# Corner rounding in the Gaussian threshold model

**Model.** An i-line pad fills the quadrant $x>0,\ y>0$, with its drawn corner at the origin and its other edges at infinity. The intensity $I$ is the drawn pattern (1 inside, 0 outside) convolved with a normalised isotropic Gaussian of standard deviation $s$ per axis. The pad prints where $I\ge 1/2$. Given: $s=$ 130 nm.

With $u=x/s$, $v=y/s$, the convolution factorises:

$$I=\Phi(u)\,\Phi(v),\qquad \Phi(t)=\tfrac12\left[1+\operatorname{erf}\!\left(t/\sqrt2\right)\right].$$

**Radius of a contour on the diagonal.** Let $\varphi=\Phi'=e^{-t^2/2}/\sqrt{2\pi}$ and $h=\varphi/\Phi=(\ln\Phi)'$. Since $\varphi'=-t\varphi$, we have $h'=-h\,(t+h)$. Differentiate $\ln\Phi(u)+\ln\Phi(v)=\text{const}$ twice along the contour $v(u)$:

$$h(u)+h(v)\,v'=0,\qquad h'(u)+h'(v)\,v'^2+h(v)\,v''=0.$$

At $u=v=a\ge0$ these give $v'=-1$ and $v''=2[a+h(a)]$. Hence

$$\frac{R}{s}=\frac{(1+v'^2)^{3/2}}{|v''|}=\frac{\sqrt2}{a+h(a)}.\tag{1}$$

## Wrong attempt

*The following argument is wrong.*

1. A straight edge has $I=1/2$ on the drawn line.
2. The corner lies on a drawn edge, so $I(0,0)=1/2$.
3. The printed contour therefore passes through the drawn corner: $a=0$ and diagonal pullback $d=0$.
4. With $h(0)=\sqrt{2/\pi}$, equation (1) gives $R=\sqrt{\pi}\,s=$ 230 nm.

**Wrong answer:** $d=0$, $R=$ 230 nm.

## Symptom

Four quadrants meeting at the origin tile the plane, and a uniformly filled plane has $I=1$. The Gaussian is isotropic, so each quadrant contributes equally at the origin. Step 2 would make the sum $4\times\tfrac12=2$.

## Faulty line

Step 2. The value $1/2$ in step 1 belongs to a half-plane, whose edge runs to infinity in both directions. Along the pad's edge $x=0$,

$$I(0,y)=\tfrac12\,\Phi(y/s),$$

which tends to $1/2$ as $y\to\infty$ and equals $1/4$ at $y=0$. The contour in steps 3 and 4 is thus the level $1/4$, not the printing threshold.

## Mended derivation

On the diagonal $u=v=a$ the threshold condition is

$$\Phi(a)^2=\tfrac12\;\Rightarrow\;\Phi(a)=\tfrac1{\sqrt2}\;\Rightarrow\; a=\text{0.5450}.$$

$\Phi$ increases, so this root is unique. Since $\Phi(a)>\tfrac12$, $a$ is positive and the contour lies inside the drawn pad. Its distance from the drawn corner along the diagonal is

$$d=\sqrt2\,a\,s=\text{0.771}\,s.$$

At this point $h(a)=\sqrt2\,\varphi(a)=$ 0.4863, and (1) gives

$$R=\frac{\sqrt2\,s}{a+h(a)}=\text{1.37}\,s.$$

How far from the drawn corner does the intensity reach the printing threshold? The plot shows $I$ against distance from that corner, along the pad's edge and along its diagonal, for $s=$ 130 nm. Both curves start at $1/4$; the one along the edge only approaches $1/2$, while the one along the diagonal crosses it at $d=$ 100 nm.

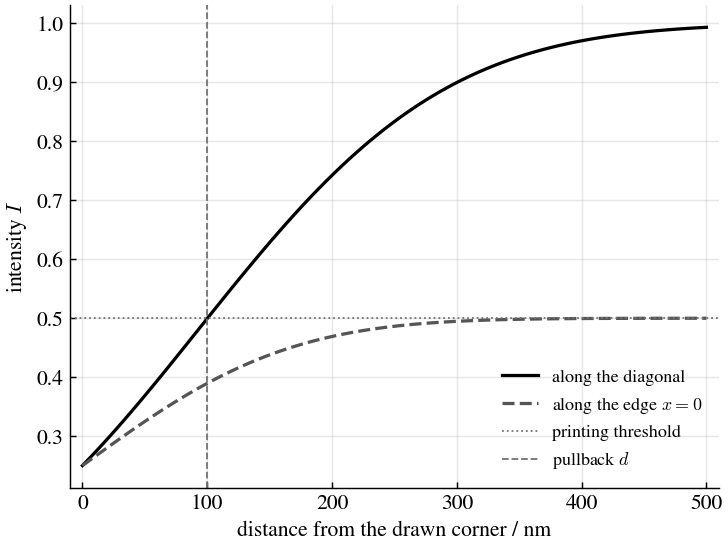

## Size of the error at $s=$ 130 nm

| Quantity | Wrong | Correct | Wrong − correct |
|---|---|---|---|
| $d$ / nm | 0 | 100 | −100 |
| $R$ / nm | 230 | 178 | 52.1 |

The slip misses the whole pullback and overstates the radius by 29.3 %. Both $d$ and $R$ scale with $s$, so this percentage is independent of the blur.